# Remark on the power inferred from the crossing

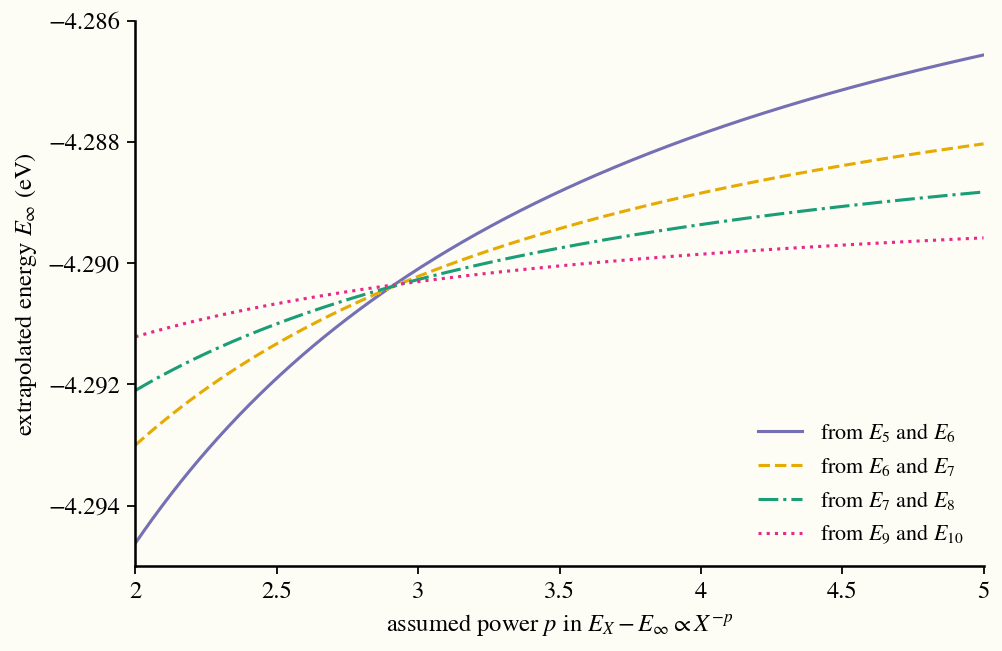

The authors conclude from this figure that the truncation error of their energies falls asymptotically as $X^{-3}$. I believe the result, but the figure alone doesn't establish it.

Here $E_X$ is the second-order energy of a non-relativistic helium-like ion, summed over radially complete partial waves $l<X$. If one power described all the energies, the four curves would meet at a single point, at that power. They nearly do. But follow the vertical line at $p=3$ and read the order of the curves from top to bottom. It is already the order of the right-hand edge, so for these energies 3 is slightly too large.

The crossings also move. Solid and dashed curves meet at the power that fits $E_5$, $E_6$ and $E_7$ exactly, 2.895. Dashed and dash-dotted curves do the same for $E_6$, $E_7$ and $E_8$, at 2.919. Where this drift ends depends on the next term in the error:

- If it is $X^{-4}$, the crossing approaches its limit as $1/X$, and the limit is $7(2.919)-6(2.895)\approx3.06$.
- If it is $X^{-5}$, the approach goes as $1/X^2$, and the limit is $[49(2.919)-36(2.895)]/13\approx2.99$.

Both estimates lie near 3, and the curves can't choose between them.

Two additions would close the gap. The first is an analytic argument that the electron–electron cusp produces a leading $X^{-3}$ term, and that the next term is $X^{-5}$. The second is a plot of the crossings of successive neighbouring pairs against $1/X^2$, continued to larger $X$, with energies precise enough to resolve the drift. A straight line heading for 3 would then test the argument.

The limiting energy is on firmer ground. Its value can be read from the height of the knot, and between the knot and $p=3$ even the steepest curve climbs by only a few tenths of a meV.